Dear colleague,

When you add up the electrons of the classical inversion layer defined below, over its whole depth, by the trapezoidal rule on a uniform grid, you obtain too many, even if the density at every node is the true one of that model. The seven problems below take you from Poisson's equation to the size of that excess, and then to numbers for a silicon surface.

My premises are these. The semiconductor fills the half-space $x\ge 0$, is uniform along its surface $x=0$, and has a constant permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. Its electrons are in equilibrium at temperature $T$ and obey classical Boltzmann statistics. I take strong inversion to mean that these electrons are the sole space charge, so the model contains neither dopant ions nor holes. The electron density $n(x)$ has the value $n_0$ at the surface, and both the density and the electric field vanish as $x\to\infty$. The elementary charge $q$ is positive, $k_B$ is Boltzmann's constant, and $\phi(x)$ is the electrostatic potential, with surface value $\phi_s$.

\medskip\noindent\textbf{Problem 1. The layer.}
Find $n(x)$, the sheet density $N=\int_0^\infty n\,dx$ and the surface field $F_s=-\phi'(0)$.

\smallskip\noindent\textit{Solution.}
Put $u=q(\phi-\phi_s)/(k_BT)$, so that $n=n_0e^{u}$ and $u(0)=0$. The charge density is $-qn$, and Poisson's equation $\phi''=qn/\varepsilon$ becomes
\begin{equation}
u''=\frac{2}{\ell^2}\,e^{u},\qquad \ell^2=\frac{2\varepsilon k_BT}{q^2n_0}.
\label{eq:poisson}
\end{equation}
Multiply by $u'$ and integrate once. The constant of integration is zero, because $u'$ and $e^u$ both vanish at infinity, and so $(u')^2=4e^u/\ell^2$. The density has to fall with depth, which selects the root $u'=-(2/\ell)e^{u/2}$. This says that $e^{-u/2}$ has the constant slope $1/\ell$. Hence $u=-2\ln(1+x/\ell)$ and
\begin{equation}
n(x)=\frac{n_0}{(1+x/\ell)^2}.
\label{eq:profile}
\end{equation}
Integrating the density and differentiating the potential, you find
\begin{equation}
N=n_0\ell,\qquad F_s=\frac{2k_BT}{q\ell}=\frac{qN}{\varepsilon}.
\label{eq:sheet}
\end{equation}
The last equality follows from the definition of $\ell$ and is Gauss's law for the layer. The sheet charge is $-qN$, so its relative error is the same as that of $N$.

\medskip\noindent\textbf{Problem 2. The sign of the error.}
Place nodes at $x_j=jh$, with $j=0,1,2,\dots$, and give each node the value $n(x_j)$ from \eqref{eq:profile}. Define the trapezoidal sheet density and its relative error by
\begin{equation}
N_h=h\left[\frac{n_0}{2}+\sum_{j=1}^{\infty}n(x_j)\right],\qquad
\delta=\frac{N_h-N}{N}.
\label{eq:trap}
\end{equation}
Show that $\delta>0$ for every spacing $h$, and estimate $\delta$ for a fine grid.

\smallskip\noindent\textit{Solution.}
The nodal values carry no error of their own, so $\delta$ measures the integration rule alone. Consider one cell $a\le x\le a+h$ and the weight $w(x)=(x-a)(a+h-x)/2$. This weight vanishes at both ends, has slope $h/2$ at the left end and $-h/2$ at the right end, and satisfies $w''=-1$. Two integrations by parts therefore give
\begin{equation}
\frac h2\,\bigl[n(a)+n(a+h)\bigr]-\int_a^{a+h}n\,dx=\int_a^{a+h}w\,n''\,dx .
\label{eq:cell}
\end{equation}
The left side is the error of that cell. On the right, $w$ is positive inside the cell, and so is
\begin{equation}
n''(x)=\frac{6n_0}{\ell^2(1+x/\ell)^4}.
\end{equation}
Every cell thus contributes an excess, and $\delta>0$.

For the estimate, treat $n''$ as constant within each cell. The integral of $w$ over a cell is $h^3/12$, so the cell contributes $h^3n''/12$. Replacing the sum over cells by an integral, you get
\begin{equation}
N_h-N\approx\frac{h^2}{12}\int_0^\infty n''\,dx=-\frac{h^2}{12}\,n'(0)=\frac{n_0h^2}{6\ell},
\label{eq:estimate}
\end{equation}
where I used $n'(0)=-2n_0/\ell$. Division by $N=n_0\ell$ suggests $\delta\approx h^2/(6\ell^2)$. The next two problems turn this estimate into a theorem with a bound on the remainder.

\medskip\noindent\textbf{Problem 3. The error at any spacing.}
Show that $\delta$ is a function of the single variable $t=h/\ell$. Express it in closed form, and also as an integral.

\smallskip\noindent\textit{Solution.}
Insert \eqref{eq:profile} into \eqref{eq:trap} and divide by $n_0\ell$:
\begin{equation}
1+\delta(t)=t\left[\frac12+\sum_{j=1}^\infty\frac{1}{(1+jt)^2}\right].
\label{eq:sum}
\end{equation}
Temperature, permittivity and surface density enter through $t$ and in no other way. The trigamma function is defined by $\psi_1(z)=\sum_{j=0}^\infty(z+j)^{-2}$. Taking a factor $t^{-2}$ out of the sum in \eqref{eq:sum} leaves $\psi_1(1+1/t)$, so that
\begin{equation}
\delta(t)=\frac t2+\frac1t\,\psi_1\!\left(1+\frac1t\right)-1 .
\label{eq:closed}
\end{equation}
I shall use this form for the numbers.

For the integral, write each term as
\begin{equation}
\frac{1}{(1+jt)^2}=\int_0^\infty v\,e^{-v}e^{-jtv}\,dv .
\end{equation}
All the integrands are positive, so sum and integral may be interchanged. The sum is then geometric:
\begin{equation}
\frac12+\sum_{j=1}^\infty e^{-jtv}=\frac12+\frac{1}{e^{tv}-1}=\frac12\coth\frac{tv}{2}.
\end{equation}
Subtracting $1=\int_0^\infty e^{-v}\,dv$ from both sides of \eqref{eq:sum}, you arrive at
\begin{equation}
\delta(t)=\int_0^\infty e^{-v}\,g\!\left(\frac{tv}{2}\right)dv,\qquad g(y)=y\coth y-1 .
\label{eq:integral}
\end{equation}

\medskip\noindent\textbf{Problem 4. The leading term and its remainder.}
Prove that $\delta$ increases with $t$, and enclose it between two polynomials in $t$ that share their leading term.

\smallskip\noindent\textit{Solution.}
The partial-fraction expansion of the hyperbolic cotangent, valid for all real $y\ne0$, gives
\begin{equation}
g(y)=\sum_{m=1}^\infty\frac{2y^2}{y^2+m^2\pi^2}.
\label{eq:partial}
\end{equation}
Each term increases with $y>0$. By \eqref{eq:integral}, $\delta$ then increases strictly with $t$, so every refinement of the uniform grid lowers the error.

For positive $y$ and $A$, the difference $y^2/A-y^2/(y^2+A)$ equals $y^4/[A(y^2+A)]$, which lies between $0$ and $y^4/A^2$. Apply this to each term of \eqref{eq:partial} with $A=m^2\pi^2$, and use $\sum m^{-2}=\pi^2/6$ and $\sum m^{-4}=\pi^4/90$. The outcome is
\begin{equation}
\frac{y^2}{3}-\frac{y^4}{45}<g(y)<\frac{y^2}{3}.
\end{equation}
Now set $y=tv/2$, multiply by $e^{-v}$ and integrate. The integrals of $v^2e^{-v}$ and $v^4e^{-v}$ are $2$ and $24$, and therefore
\begin{equation}
\frac{h^2}{6\ell^2}-\frac{h^4}{30\ell^4}<\delta<\frac{h^2}{6\ell^2}
\qquad\text{for every } h>0 .
\label{eq:bounds}
\end{equation}
This is the result I was after. Trapezoidal integration of the true nodal densities overestimates the sheet density by the relative amount
\begin{equation}
\delta=\frac{h^2}{6\ell^2}+O\!\left(\frac{h^4}{\ell^4}\right),
\label{eq:result}
\end{equation}
in agreement with the estimate \eqref{eq:estimate}. The bounds also tell you how far to trust the leading term: it lies above $\delta$, by less than the fraction $t^2/5$ of its own value.

\medskip\noindent\textbf{Problem 5. Where the error arises.}
Let $L$ be the depth of a node and put $s=1+L/\ell$. What fractions of the charge and of the error belong to the region $x>L$? What do you obtain if you end the grid at $L$?

\smallskip\noindent\textit{Solution.}
Measure the depth from that node, $x=L+x'$. The profile becomes
\begin{equation}
n(L+x')=\frac{n_0/s^2}{\bigl[1+x'/(s\ell)\bigr]^2},
\end{equation}
which is \eqref{eq:profile} again, with surface density $n_0/s^2$ and length $s\ell$. The preceding results thus apply to the tail. It holds the sheet density $N/s$, and the grid integrates it with relative error $\delta(t/s)$. Its share of the total excess $N\delta(t)$ is
\begin{equation}
f=\frac{\delta(t/s)}{s\,\delta(t)}\;\longrightarrow\;\frac{1}{s^3}
\qquad(h\to0\text{ at fixed }L),
\label{eq:share}
\end{equation}
where the limit follows from \eqref{eq:result}. Take $L=\ell$, so that $s=2$. On a fine grid the region between the surface and the depth $\ell$ holds half of the charge but produces $7/8$ of the error.

If you end the grid at $L$ and give the last node half weight, you remove the trapezoidal sum of the tail, which is $(N/s)[1+\delta(t/s)]$. The relative deviation of what remains from the full $N$ is
\begin{equation}
\delta_L=\delta(t)-\frac{1+\delta(t/s)}{s}.
\label{eq:cut}
\end{equation}
The two contributions have opposite signs, so a short grid can hide the excess. Refinement at fixed $L$ removes the excess and leaves the deficit $-1/s$.

\medskip\noindent\textbf{Problem 6. Choosing the spacing.}
Express the leading error through $n_0$, through $F_s$ and through $N$. Find a spacing that keeps $\delta$ below a prescribed tolerance $\eta>0$.

\smallskip\noindent\textit{Solution.}
Eliminate $\ell$ with \eqref{eq:poisson} or with \eqref{eq:sheet}:
\begin{equation}
\frac{h^2}{6\ell^2}=\frac{q^2n_0h^2}{12\,\varepsilon k_BT}
=\frac1{24}\left(\frac{qF_sh}{k_BT}\right)^2
=\frac1{24}\left(\frac{q^2Nh}{\varepsilon k_BT}\right)^2 .
\label{eq:forms}
\end{equation}
At fixed spacing, temperature and permittivity, the leading relative error grows as $N^2$. You therefore cannot remove it with one calibration factor over a sweep in which the sheet density changes.

The upper bound in \eqref{eq:bounds} holds at every spacing, so $\delta<\eta$ is guaranteed when
\begin{equation}
h\le h_\eta=\ell\sqrt{6\eta},
\qquad\text{or equivalently}\qquad
F_sh\le\sqrt{24\eta}\;\frac{k_BT}{q}.
\label{eq:rule}
\end{equation}
For a sweep at fixed temperature, apply this condition at the largest surface field. The spacing $h_*$ at which the error reaches the tolerance solves $\delta(h_*/\ell)=\eta$. This equation has a single root, because $\delta$ rises continuously from zero and, by \eqref{eq:sum}, exceeds $t/2-1$. The upper bound shows that $h_*>h_\eta$.

\medskip\noindent\textbf{Problem 7. Your silicon surface.}
Take $T=400\,\mathrm{K}$ and $n_0=5 \times 10^{18}\,\mathrm{cm^{-3}}$. For $\varepsilon_r$ use the compiled static dielectric constant of silicon, $11.7$ (Ioffe Institute, listed for room temperature), which I assume to hold unchanged at this temperature. Find $\ell$, $N$ and $F_s$, and tabulate the error for spacings from $0.5$ to $4\,\mathrm{nm}$. For $h=1\,\mathrm{nm}$, find the share of the error that arises in the first $3\,\mathrm{nm}$, and the effect of ending the grid at $30\,\mathrm{nm}$. Finally, choose a spacing for the tolerance $\eta=0.01$.

\smallskip\noindent\textit{Solution.}
The numbers are those of the classical model set out at the start, with this assumed permittivity. The thermal voltage is $k_BT/q=34.5\,\mathrm{mV}$, and \eqref{eq:poisson} and \eqref{eq:sheet} give
\begin{equation}
\ell=2.99\,\mathrm{nm},\qquad
N=1.49 \times 10^{12}\,\mathrm{cm^{-2}},\qquad
F_s=231\,\mathrm{kV/cm}.
\end{equation}
In the table, $\delta$ comes from the closed form \eqref{eq:closed}, and the columns on either side of it are the bounds \eqref{eq:bounds}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$h$ (nm) & $t=h/\ell$ & $t^2/6-t^4/30$ (\%) & $\delta$ (\%) & $t^2/6$ (\%)\\
\hline
$0.5$ & $0.167$ & $0.4648$ & $0.4648$ & $0.4674$\\
$1$ & $0.335$ & $1.828$ & $1.831$ & $1.870$\\
$2$ & $0.670$ & $6.807$ & $6.949$ & $7.478$\\
$4$ & $1.34$ & $19.18$ & $24.17$ & $29.91$\\
\hline
\end{tabular}
\end{center}

Halving the spacing from $1$ to $0.5\,\mathrm{nm}$ divides the error by $3.94$, close to the factor $4$ of a purely quadratic law. Halving it from $4\,\mathrm{nm}$, which exceeds $\ell$, to $2\,\mathrm{nm}$ divides the error by the smaller factor $3.48$.

With $h=1\,\mathrm{nm}$ the grid reports $N_h=1.52 \times 10^{12}\,\mathrm{cm^{-2}}$, an excess of $2.73 \times 10^{10}\,\mathrm{cm^{-2}}$. By \eqref{eq:share}, the first $3\,\mathrm{nm}$ produce $87.4\,\%$ of that excess, while they hold $50.1\,\%$ of the electrons. If you end this grid at $30\,\mathrm{nm}$, you omit a tail containing $9.05\,\%$ of the electrons. The omission outweighs the excess, and \eqref{eq:cut} gives $\delta_L=-7.22\,\%$.

For the tolerance $\eta=0.01$, condition \eqref{eq:rule} limits the product $F_sh$ to $16.9\,\mathrm{mV}$ and gives $h_\eta=0.731\,\mathrm{nm}$. Solving $\delta=\eta$ with the closed form gives $h_*=0.736\,\mathrm{nm}$. A uniform spacing of $0.731\,\mathrm{nm}$ or less therefore keeps your trapezoidal sum over the whole layer within $1\,\%$ of its sheet density.

The exact error \eqref{eq:closed} is compared with its two bounds \eqref{eq:bounds} in the figure, as a function of the spacing, for your surface at $T=400\,\mathrm{K}$ and $n_0=5 \times 10^{18}\,\mathrm{cm^{-3}}$. Where $\delta$ crosses the tolerance of $1\,\%$, the three curves nearly coincide on a line of slope $2$ on these logarithmic axes, which is why $h_\eta$ lies so close to $h_*$. As $h$ approaches and passes $\ell=2.99\,\mathrm{nm}$, you see the bounds separate and the error grow more slowly than $h^2$.

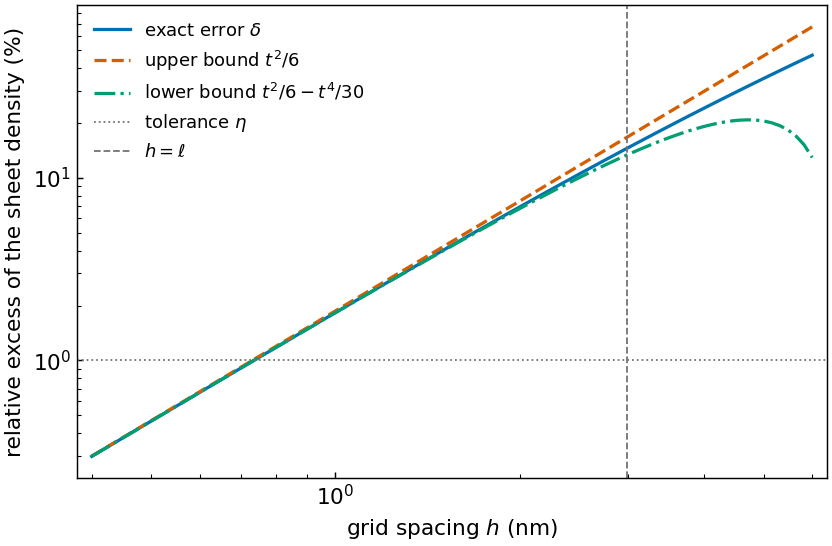

